# Hole count and Kondo scale of an Anderson impurity at $N=\infty$: where does $n_f/(1-n_f)$ come from?

**Question.** I am modelling a ytterbium ion in a metal, with YbAgCu$_4$ in mind, as an infinite-$U$ Anderson impurity. The ion is either $4f^{14}$ (no $f$ hole) or $4f^{13}$ (one $f$ hole, in one of $N$ degenerate states). For $N\to\infty$ I have found the hole count $n_f$ quoted as

$$\frac{n_f}{1-n_f}=\frac{N\Delta}{\pi}\,\frac{B}{\delta(\delta+B)},$$

where $\delta$ is the Kondo energy. How is this derived? Is there a derivation that needs no trial wave function? And if an $L_3$-edge spectrum splits into a trivalent part of relative area 0.87 and a divalent part of relative area 0.13 (illustrative readings), what $\delta$ follows?

---

## Answer

The formula follows from the norm of the ground state. It also follows from the imaginary time that the ion spends in each configuration. Both derivations are below, then the $L_3$ estimate.

### Model and conventions

The carriers are holes. Their energies $\varepsilon_k$ are measured from the Fermi level, so conduction states with $\varepsilon_k<0$ are filled with holes. In electron language these are the empty states above the Fermi level. The Hamiltonian is

$$H=\sum_{km}\varepsilon_k c^\dagger_{km}c_{km}+\varepsilon_f\sum_m|m\rangle\langle m|+V\sum_{km}\left(X_{m0}\,c_{km}+c^\dagger_{km}X_{0m}\right).$$

Here $|0\rangle$ is $4f^{14}$, $|m\rangle$ is $4f^{13}$ with its hole in state $m=1,\dots,N$, and $X_{m0}=|m\rangle\langle0|$ is a fermionic operator. $U=\infty$ excludes a second $f$ hole.

- $|\Omega\rangle$ is the filled hole sea with the ion in $|0\rangle$. Its energy is the zero of energy.
- The filled part of the band extends from $-B$ to $0$, with constant density $\rho$ per flavour $m$.
- $\Delta=\pi\rho V^2$, and $g\equiv N\Delta/\pi$ stays fixed as $N\to\infty$. Hence $V^2\propto1/N$.
- $E_0$ is the ground-state energy, and $\delta\equiv\varepsilon_f-E_0$. The Kondo temperature is defined by $k_BT_K=\delta$.
- The temperature is zero, and $\hbar=1$ in imaginary times.

With $x=-\varepsilon_k$, sums over filled states become

$$N\sum_{\varepsilon_k<0}V^2F(-\varepsilon_k)=g\int_0^B F(x)\,dx .$$

### Derivation 1: the norm of the ground state

**Closing the space of states.** The hybridisation takes $|\Omega\rangle$ into the normalised states

$$|k\rangle=\frac1{\sqrt N}\sum_m X_{m0}\,c_{km}|\Omega\rangle,\qquad \varepsilon_k<0,$$

with matrix element

$$\langle k|H|\Omega\rangle=\frac1{\sqrt N}\,N\,V=\sqrt N\,V .$$

Its square is $NV^2$, which summed over $k$ stays finite as $N\to\infty$.

From $|k\rangle$ the $f$ hole can return to the vacated state $k$, which restores $|\Omega\rangle$. It can also go to an empty state $k'$ with $\varepsilon_{k'}>0$. That produces the normalised state

$$\frac1{\sqrt N}\sum_m c^\dagger_{k'm}c_{km}|\Omega\rangle$$

with matrix element $V$, without the factor $\sqrt N$. The squared norm of everything reached in this second way is $\sum_{k'}V^2$. For a band of fixed finite width this is proportional to $1/N$, so it vanishes in the limit. The space spanned by $|\Omega\rangle$ and the $|k\rangle$ is then closed under $H$.

**Solving for the energy.** Write

$$|\Psi\rangle=a_0|\Omega\rangle+\sum_k a_k|k\rangle .$$

The state $|k\rangle$ has unperturbed energy $\varepsilon_f-\varepsilon_k$, because a carrier of energy $\varepsilon_k$ has left the sea. The Schrödinger equation gives

$$E_0a_0=\sqrt N\,V\sum_k a_k,\qquad (E_0-\varepsilon_f+\varepsilon_k)\,a_k=\sqrt N\,V\,a_0 .$$

Since $E_0-\varepsilon_f+\varepsilon_k=-(\delta+x)$, the second equation yields

$$a_k=-\frac{\sqrt N\,V}{\delta+x}\,a_0 .$$

Inserting this in the first equation gives

$$E_0=-g\int_0^B\frac{dx}{\delta+x}=-g\ln\!\left(1+\frac B\delta\right).$$

With $E_0=\varepsilon_f-\delta$ this becomes the equation for the Kondo scale:

$$\boxed{\;\delta-\varepsilon_f=g\ln\!\left(1+\frac B\delta\right)\;}$$

The left side minus the right side rises monotonically from $-\infty$ at $\delta\to0^+$ to $+\infty$ at $\delta\to\infty$. There is thus one positive root. It lies below the continuum of energies $\varepsilon_f+x$, so it is the lowest energy in this space.

**Taking the norm.** The probability of $4f^{14}$ is $|a_0|^2=1-n_f$, and that of $4f^{13}$ is $\sum_k|a_k|^2=n_f$. Their ratio is

$$\frac{n_f}{1-n_f}=\sum_k\frac{NV^2}{(\delta+x)^2}=g\int_0^B\frac{dx}{(\delta+x)^2}=g\left(\frac1\delta-\frac1{\delta+B}\right).$$

Therefore

$$\boxed{\;\frac{n_f}{1-n_f}=\frac{N\Delta}{\pi}\,\frac{B}{\delta(\delta+B)}\;}$$

### Derivation 2: time spent in each configuration

This route expands in the hybridisation and uses no eigenvector. Consider the return amplitude

$$A(\beta)=\langle\Omega|e^{-\beta H}|\Omega\rangle .$$

**Which processes survive.** Each term is a history on the imaginary-time interval from $0$ to $\beta$. The ion alternates between $4f^{14}$ and $4f^{13}$. A history with $n$ occupied intervals has $2n$ hybridisation events, hence a factor $V^{2n}\propto N^{-n}$. Each occupied interval carries one flavour, $m_1,\dots,m_n$.

If every interval returns its carrier to the state $k$ from which it came, all $n$ flavours are summed freely. The sum supplies $N^n$, and the term stays finite. If a carrier goes elsewhere, the vacancy $(k,m)$ must be filled during a later interval with the same flavour $m$. That ties two flavour labels together and costs at least one power of $N$.

At fixed $\beta$ and $N\to\infty$, the occupied intervals are therefore independent. The two events of each interval give $(-V)^2=V^2$, so an occupied interval of length $\tau$ has the positive weight

$$K(\tau)=g\int_0^B e^{-(\varepsilon_f+x)\tau}\,dx .$$

An empty interval has weight 1.

**Turning weights into probabilities.** Choose a negative number $E$ with $\delta=\varepsilon_f-E>0$, and multiply the amplitude by $e^{E\beta}$. This distributes a factor $e^{E\tau}$ to every interval. Define

$$p_0(\tau)=|E|\,e^{-|E|\tau},\qquad p_1(\tau)=\frac{K(\tau)e^{E\tau}}{|E|}=\frac{g}{|E|}\int_0^B e^{-(\delta+x)\tau}\,dx .$$

The first is a normalised distribution. The second is normalised if

$$1=\int_0^\infty p_1(\tau)\,d\tau=\frac g{|E|}\int_0^B\frac{dx}{\delta+x}=\frac g{|E|}\ln\!\left(1+\frac B\delta\right).$$

This condition fixes $E$. It has one solution with $\delta>0$, by the monotonicity of $\delta-\varepsilon_f-g\ln(1+B/\delta)$.

In a history with $n$ occupied intervals there are $n+1$ empty ones. The factors $|E|$ and $1/|E|$ cancel in each completed pair of intervals. The last empty interval keeps the factor $e^{-|E|\tau}$, which is the probability that an empty interval lasts longer than $\tau$. Hence

$$e^{E\beta}A(\beta)=\text{probability that the process is empty at time }\beta .$$

The process is an alternating renewal process that starts empty.

**Long times.** Both distributions are continuous and have finite means $\bar\tau_0$ and $\bar\tau_1$. The renewal theorem then gives

$$e^{E\beta}A(\beta)\;\longrightarrow\; q=\frac{\bar\tau_0}{\bar\tau_0+\bar\tau_1}\qquad(\beta\to\infty).$$

So $A(\beta)\to q\,e^{-E\beta}$, which identifies $E$ as the ground-state energy $E_0$ reached from $|\Omega\rangle$.

To obtain the occupancy, insert the projector $P_0$ onto $4f^{14}$ at the midpoint of the interval. At leading order in $N$, an ion that is empty there leaves the sea restored, so the midpoint state is $|\Omega\rangle$. Therefore

$$1-n_f=\lim_{\beta\to\infty}\frac{\langle\Omega|e^{-\beta H/2}P_0e^{-\beta H/2}|\Omega\rangle}{A(\beta)}=\lim_{\beta\to\infty}\frac{A(\beta/2)^2}{A(\beta)}=\frac{q^2}{q}=q .$$

The ratio of occupancies is thus the ratio of mean durations:

$$\frac{n_f}{1-n_f}=\frac{\bar\tau_1}{\bar\tau_0}.$$

**The two means.** For the empty ion $\bar\tau_0=1/|E|$. For the occupied ion

$$\bar\tau_1=\frac g{|E|}\int_0^B dx\int_0^\infty \tau\,e^{-(\delta+x)\tau}\,d\tau=\frac g{|E|}\int_0^B\frac{dx}{(\delta+x)^2}=\frac g{|E|}\,\frac B{\delta(\delta+B)} .$$

The factor $|E|$ cancels in the ratio, and

$$\frac{n_f}{1-n_f}=\frac{N\Delta}{\pi}\,\frac B{\delta(\delta+B)},$$

as before.

### A check by differentiation

The Hellmann–Feynman theorem gives $n_f=\partial E_0/\partial\varepsilon_f$ at fixed $V$ and band. Differentiate $E_0=-g\ln(1+B/\delta)$ with $\delta=\varepsilon_f-E_0$:

$$n_f=g\,\frac B{\delta(\delta+B)}\,(1-n_f).$$

Division by $1-n_f$ returns the formula, including its sign.

### Two limits

For $\delta\ll B$ the band edge drops out:

$$\frac{n_f}{1-n_f}\to\frac{N\Delta}{\pi\delta},\qquad n_f\to\frac{g}{g+\delta}.$$

If also $\delta\ll g$, the hole count tends to one. To find $\delta$ in that limit, rearrange the energy equation without approximation:

$$B\,e^{\varepsilon_f/g}=\delta\,\frac{e^{\delta/g}}{1+\delta/B}.$$

The last factor tends to one when $\delta\ll g$ and $\delta\ll B$, so

$$k_BT_K=\delta\to B\exp\!\left(\frac{\pi\varepsilon_f}{N\Delta}\right).$$

### From the $L_3$ valence to the Kondo scale

Let $A_3$ and $A_2$ be the areas of the trivalent and divalent parts of the edge. Assume that they are proportional to the ground-state weights of $4f^{13}$ and $4f^{14}$, with the same strength per configuration. Then

$$n_f=\frac{A_3}{A_2+A_3},\qquad v=2+n_f,\qquad r\equiv\frac{n_f}{1-n_f}=\frac{A_3}{A_2}.$$

The boxed occupancy formula is a quadratic equation for $\delta$. Its positive root is

$$\delta=\frac B2\left(\sqrt{1+\frac{4g}{rB}}-1\right).$$

For the model take an assumed degeneracy $N=$ 8, an assumed $\Delta=$ 30 meV and an assumed $B=$ 2 eV. These give $g=$ 76.4 meV. The results belong to this model and are not values for YbAgCu$_4$.

| Quantity | Value |
|---|---|
| Valence $v$ | 2.87 |
| Hole count $n_f$ | 0.870 |
| Ratio $r$ | 6.69 |
| $\delta$ from the full formula | 11.4 meV |
| $T_K=\delta/k_B$ | 132 K |
| $\delta$ from the wide-band form $g/r$ | 11.4 meV |
| Level $\varepsilon_f$ required by the energy equation | −384 meV |
| $B\exp(\varepsilon_f/g)$ | 13.1 meV |

The wide-band estimate exceeds the full result by the factor $1+\delta/B$, because the formula can be written as $\delta(1+\delta/B)=g/r$. The exponential estimate exceeds it by the factor $e^{\delta/g}/(1+\delta/B)$, here 1.15.

**Effect of a reading error.** Taking the logarithm of the occupancy formula and differentiating at fixed $g$ and $B$ gives

$$\frac{d\delta}{\delta}=-\frac{\delta+B}{2\delta+B}\,\frac{dv}{n_f(1-n_f)} .$$

An illustrative increase of 0.01 in $v$ lowers $\delta$ by 8.8 percent to first order. The factor $1/(1-n_f)$ makes the inferred Kondo scale increasingly sensitive as $v$ approaches 3.

The Kondo energy $\delta$ is plotted on a logarithmic scale against the valence $v$, from the full formula and from the exponential estimate, with $N=$ 8, $\Delta=$ 30 meV and $B=$ 2 eV held fixed. The full result falls ever more steeply as $v$ approaches 3. The exponential estimate lies above it and merges with it only towards that limit.

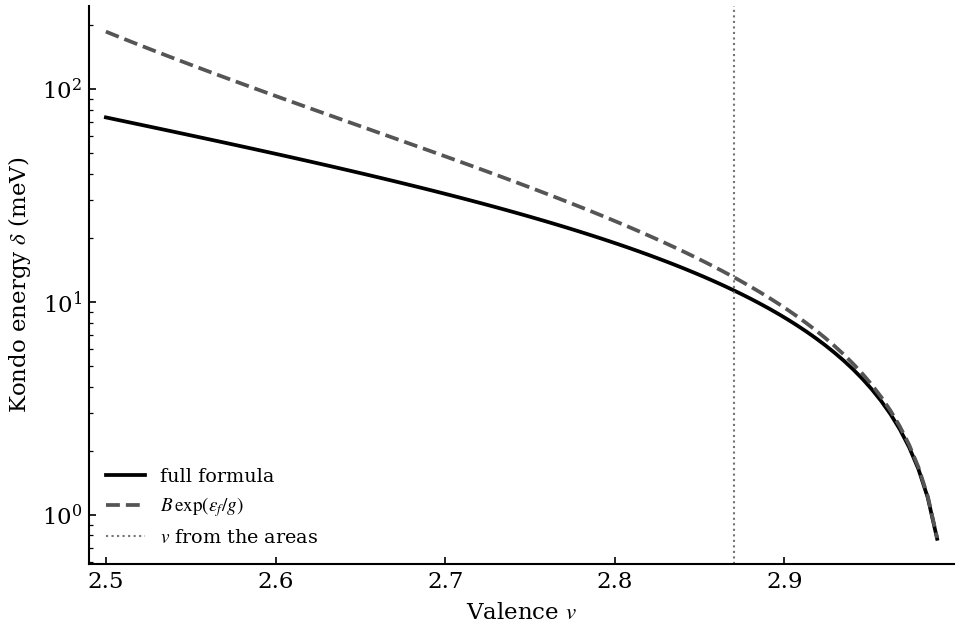

**Effect of unequal line strengths.** If a trivalent ion contributes $s$ times the area of a divalent one, then $A_3/A_2=s\,n_f/(1-n_f)$. The ratio to insert is $r=A_3/(sA_2)$, and the valence is $2+r/(1+r)$.

### What each route assumes

**Both routes** assume zero temperature, one impurity, $U=\infty$, $N$ degenerate $f$-hole states, a hybridisation independent of $k$ and $m$, and a constant density over the filled part of the band. Both take $N\to\infty$ at fixed $N\Delta$.

**Derivation 1** assumes that the ground state lies in the sector connected to $|\Omega\rangle$. It takes the large-$N$ limit in the matrix elements of $H$ and then finds the lowest state. The same state can be used as a trial state at finite $N$. Its energy is then an upper bound by the variational principle, while its $n_f$ is the occupancy of the trial state.

**Derivation 2** assumes no form of wave function. It takes $N\to\infty$ at fixed $\beta$, and $\beta\to\infty$ afterwards. It needs positive interval weights, independent intervals and finite mean durations. The first two follow from the hybridisation events and the flavour count, and the third from $\delta>0$ and $E<0$.

The first route obtains $n_f/(1-n_f)$ as a ratio of squared amplitudes, the second as a ratio of mean imaginary times. In both, the integral $g\int_0^B dx/(\delta+x)^2$ fixes the hole count, and $\delta$ is the Kondo energy that an $L_3$ valence determines once $N\Delta$ and $B$ are specified.